Complexant threshold for tin displacing copper

Copper is dissolved and tin is deposited by the displacement reaction studied here, in which a ligand L binds the copper that leaves the metal as Cu(I). The result is the smallest free-ligand activity above which this reaction is spontaneous. It follows from one condition on the Gibbs energy, in which the standard potentials of the two metals, the stability of the copper complex and the bath composition enter together.

1. Premises and conventions

(a) Temperature T and pressure are constant and uniform. No external current flows, and the only work done is that of volume change.

(b) Copper and tin are present as separate, pure, bulk solid phases. Their activities are therefore 1. Alloy formation and surface energy are not included.

(c) Copper enters the solution as the complex CuLₚ, with p ligands for each Cu(I) ion. L may be neutral or charged. If its charge number is z, the complex has charge number 1 + pz.

(d) Solute activities are dimensionless and refer to a standard concentration c° = 1 mol/L. The symbols are

a_Sn: activity of uncomplexed Sn²⁺,
a_L: activity of free ligand,
a_CuL: activity of CuLₚ,
a_Cu: activity of uncomplexed Cu⁺.

(e) The overall stability constant B belongs to the reaction Cu⁺ + p L → CuLₚ. At equilibrium of that reaction,

B = a_CuL/(a_Cu a_Lᵖ).

(f) E°_Sn and E°_Cu are the standard reduction potentials of Sn²⁺/Sn and Cu⁺/Cu at the temperature T, against the standard hydrogen electrode. The second is the potential of the Cu(I) couple, not of Cu²⁺/Cu. R is the gas constant and F the Faraday constant.

"Spontaneous" means that the forward reaction lowers the Gibbs energy at the stated composition.

2. The displacement reaction

Each standard potential describes a complete reaction with the hydrogen electrode:

(1) Sn²⁺ + H₂ → Sn + 2 H⁺, ΔG°₁ = −2F E°_Sn

(2) Cu⁺ + ½ H₂ → Cu + H⁺, ΔG°₂ = −F E°_Cu

The factors 2 and 1 are the numbers of electrons transferred in the reactions as written. The complex forms by

(3) Cu⁺ + p L → CuLₚ, ΔG°₃ = −RT ln B

The last expression follows from the general relation between a standard Gibbs energy and an equilibrium constant.

Take reaction (1), subtract twice reaction (2), and add twice reaction (3). Hydrogen and H⁺ cancel between the first two contributions. The two Cu⁺ ions produced by reversing reaction (2) are consumed by reaction (3). What remains is

(4) Sn²⁺ + 2 Cu + 2p L → Sn + 2 CuLₚ.

The charge number is 2 + 2pz on the left and 2(1 + pz) on the right, so charge is conserved for every z. One tin atom is deposited for two copper atoms dissolved, and 2p ligands are bound.

Gibbs energy is a state function, so the standard Gibbs energies combine with the same coefficients:

ΔG° = ΔG°₁ − 2ΔG°₂ + 2ΔG°₃
= −2F E°_Sn + 2F E°_Cu − 2RT ln B.

With the abbreviation

ΔE° = E°_Cu − E°_Sn,

this becomes

(5) ΔG° = 2F ΔE° − 2RT ln B.

A positive ΔE° opposes displacement. A value of B above 1 favours it.

3. The condition for spontaneity

Let ξ be the extent of reaction (4) in moles. At constant temperature and pressure,

dG = (Σ νᵢ μᵢ) dξ = ΔG dξ,

where νᵢ is the stoichiometric coefficient of species i, positive for products and negative for reactants, and μᵢ is its chemical potential. Under premise (a) the second law requires dG < 0 for a spontaneous change. For forward progress dξ > 0, and the condition is therefore ΔG < 0.

Insert μᵢ = μᵢ° + RT ln aᵢ. The standard parts add up to ΔG°, and the logarithms combine into a reaction quotient Q:

ΔG = ΔG° + RT ln Q,

Q = a_CuL²/(a_Sn a_L²ᵖ).

The two metals do not appear in Q because their activities are 1. Equation (5) then gives

(6) ΔG = 2F ΔE° − 2RT ln B + RT ln[a_CuL²/(a_Sn a_L²ᵖ)].

Set ΔG < 0 and divide by the positive quantity 2RT. The direction of the inequality is unchanged:

F ΔE°/(RT) − ln B + ln a_CuL − ½ ln a_Sn − p ln a_L < 0.

Move the ligand term to the right:

p ln a_L > ln a_CuL + F ΔE°/(RT) − ln B − ½ ln a_Sn.

The exponential function is increasing, so exponentiation preserves the inequality:

a_Lᵖ > a_CuL exp[F ΔE°/(RT)]/(B a_Sn^(1/2)).

Both sides are positive and p is positive. Taking the p-th root again preserves the inequality. The threshold is

(7) a_L* = {a_CuL exp[F(E°_Cu − E°_Sn)/(RT)]/(B a_Sn^(1/2))}^(1/p),

and reaction (4) is spontaneous if and only if

a_L > a_L*.

Every step from ΔG < 0 to this inequality can be reversed, which proves both directions of the statement. At a_L = a_L* the reaction is at equilibrium. Below the threshold, the reverse reaction lowers the Gibbs energy: tin dissolves and copper is deposited from its complex.

4. The same condition as a difference of potentials

The Nernst equation for the tin electrode is

(8) E_Sn = E°_Sn + [RT/(2F)] ln a_Sn.

For the copper electrode, with Cu⁺ in equilibrium with the complex, premise (e) gives a_Cu = a_CuL/(B a_Lᵖ). Hence

(9) E_Cu = E°_Cu + (RT/F) ln[a_CuL/(B a_Lᵖ)].

Subtract (9) from (8) and multiply by −2F:

−2F(E_Sn − E_Cu)
= 2F ΔE° − RT ln a_Sn + 2RT ln[a_CuL/(B a_Lᵖ)].

The right side is equation (6), since 2 ln a_CuL = ln a_CuL² and 2p ln a_L = ln a_L²ᵖ. Therefore

ΔG = −2F(E_Sn − E_Cu).

Displacement is spontaneous when the equilibrium potential of tin lies above that of copper in the same solution. The complexant achieves this by lowering E_Cu.

The distance from the threshold has a compact form. Solving (7) for the combination of constants and inserting it into (6) gives

(10) ΔG = −2pRT ln(a_L/a_L*),

and therefore

(11) E_Sn − E_Cu = (pRT/F) ln(a_L/a_L*).

This potential difference is zero at the threshold and positive above it.

The threshold can also be read as a ceiling on free copper. Setting E_Sn > E°_Cu + (RT/F) ln a_Cu gives

(12) a_Cu < a_Sn^(1/2) exp[−F ΔE°/(RT)].

The ligand and its stability constant are absent from this ceiling. They determine how much ligand is needed to hold a_Cu below it.

5. How bath composition moves the threshold

Taking the logarithm of (7),

ln a_L* = (1/p)[ln a_CuL + F ΔE°/(RT) − ln B − ½ ln a_Sn].

At fixed temperature, complex activity and constants, differentiation gives

∂ ln a_L*/∂ ln a_Sn = −1/(2p).

If a_Sn falls by a factor r, the threshold rises by the factor r^(1/(2p)). The factor ½ comes from the two copper atoms dissolved for each tin atom, and the factor 1/p comes from the p ligands bound by each copper ion.

At fixed tin activity, the corresponding derivative for the copper complex is

∂ ln a_L*/∂ ln a_CuL = 1/p.

Accumulated copper thus raises the threshold. In the limit a_CuL → 0 at fixed a_Sn > 0, the threshold tends to zero. A threshold must therefore be quoted together with the activity of the dissolved copper complex.

6. The moving threshold in a closed bath

Consider a bath of constant volume in which all activity coefficients are 1. All Sn(II) is present as uncomplexed Sn²⁺, and ligand is present either free or in CuLₚ. Free Cu⁺ is left out of the copper balance. Reaction (4) is the sole reaction that changes the composition.

Let s, c and l be the initial concentrations of Sn²⁺, CuLₚ and free L, each divided by c°. Let x be the amount of tin deposited per volume, also divided by c°. The stoichiometry of (4) gives

a_Sn = s − x,
a_CuL = c + 2x,
a_L = l − 2px.

As x increases, a_L falls. At the same time a_L* rises, because a_CuL rises and a_Sn falls. Deposition therefore closes the gap between the ligand activity and its threshold from both sides.

The end point satisfies a_L = a_L*. Raising this equality to the power p gives

(13) B(l − 2px)ᵖ (s − x)^(1/2) exp[−F ΔE°/(RT)] = c + 2x.

For 0 ≤ x ≤ x_max, where x_max is the smaller of s and l/(2p), the left side decreases with x and the right side increases. If the initial ligand activity exceeds its threshold, the left side is larger at x = 0. At x = x_max the left side is zero and the right side is positive. By continuity and monotonicity there is exactly one solution between these limits. Up to that value of x the deposition of tin lowers the Gibbs energy. Beyond it, further deposition would raise the Gibbs energy.

7. Numerical illustration: a tin-depleted bath

Take a model bath at 298.15 K containing 0.01 mol/L Sn(II) and 0.001 mol/L of the copper complex. Its free-ligand concentration is 0.1 mol/L. The premises of Section 6 apply. The model uses these assumed parameters:

E°_Cu = 0.5 V,
E°_Sn = −0.15 V,
p = 4,
B = 10¹⁵.

The initial activities are a_Sn = 0.0100, a_CuL = 0.00100 and a_L = 0.100. The standard potentials give

F ΔE°/(RT) = 25.30,

exp[F ΔE°/(RT)] = 9.71 × 10¹⁰.

The quantity inside the braces of (7) is

a_CuL exp[F ΔE°/(RT)]/(B a_Sn^(1/2)) = 9.71 × 10⁻⁷.

Its p-th root is the threshold:

a_L* = 0.0314.

With unit activity coefficients, this is a free-ligand concentration of 0.0314 mol/L. The ligand bound in the initial copper complex adds p times the complex concentration, so the total ligand concentration at the threshold is 0.0354 mol/L.

The bath's initial free-ligand activity exceeds the threshold, and tin displacement is spontaneous. Equation (11) gives the initial difference of equilibrium potentials,

E_Sn − E_Cu = 119 mV,

which corresponds to ΔG = −23.0 kJ per mole of tin deposited. At the threshold itself, the free-copper activity from (12) is 1.03 × 10⁻¹².

The effect of tin depletion follows by comparison with a bath containing 0.1 mol/L Sn(II), at the same copper-complex concentration and with the same constants. Its threshold is a_L* = 0.0235. The depleted bath requires a free-ligand activity larger by the factor 1.33, in agreement with r^(1/(2p)).

Finally, equation (13) gives the end point for the depleted bath as a closed system:

tin deposited: 48.1 percent of the initial Sn(II),
Sn²⁺ remaining: 0.00519 mol/L,
CuLₚ present: 0.0106 mol/L,
free ligand remaining: 0.0615 mol/L.

At this composition the remaining free-ligand activity equals the new threshold, 0.0615. The model bath thus starts above its complexant threshold and reaches equilibrium while Sn²⁺ and free ligand both remain in solution.

Free-ligand activity, both the value a_L in the bath and the threshold a_L*, is plotted against the fraction x/s of the initial Sn(II) deposited. The temperature is 298.15 K, the initial activities are s = 0.0100, c = 0.00100 and l = 0.100, and the constants are p = 4, B = 10¹⁵ and ΔE° = 0.65 V. As tin is deposited, a_L falls linearly while a_L* rises, and the two meet at x/s = 0.481, beyond which the threshold lies above the ligand activity.

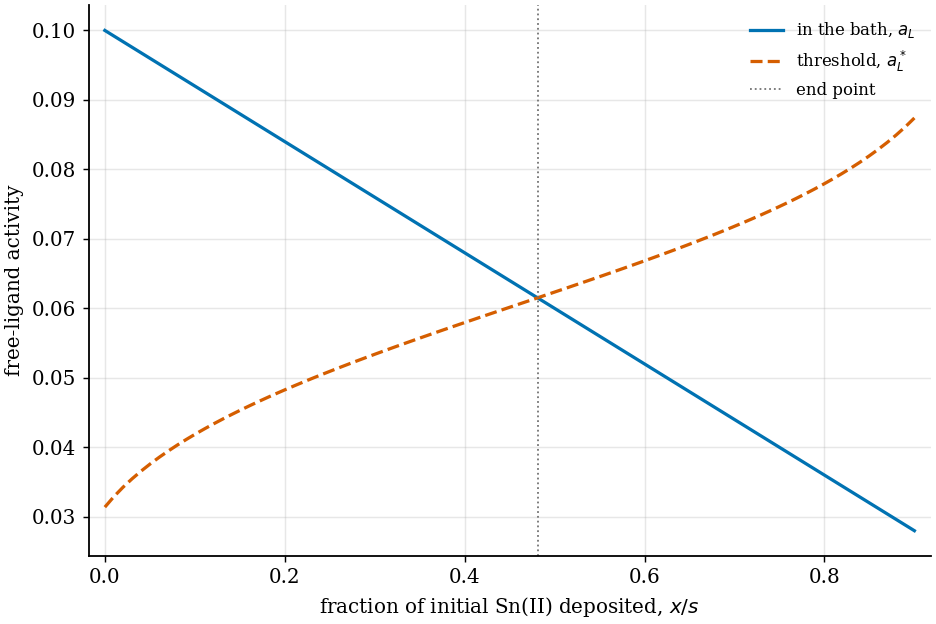

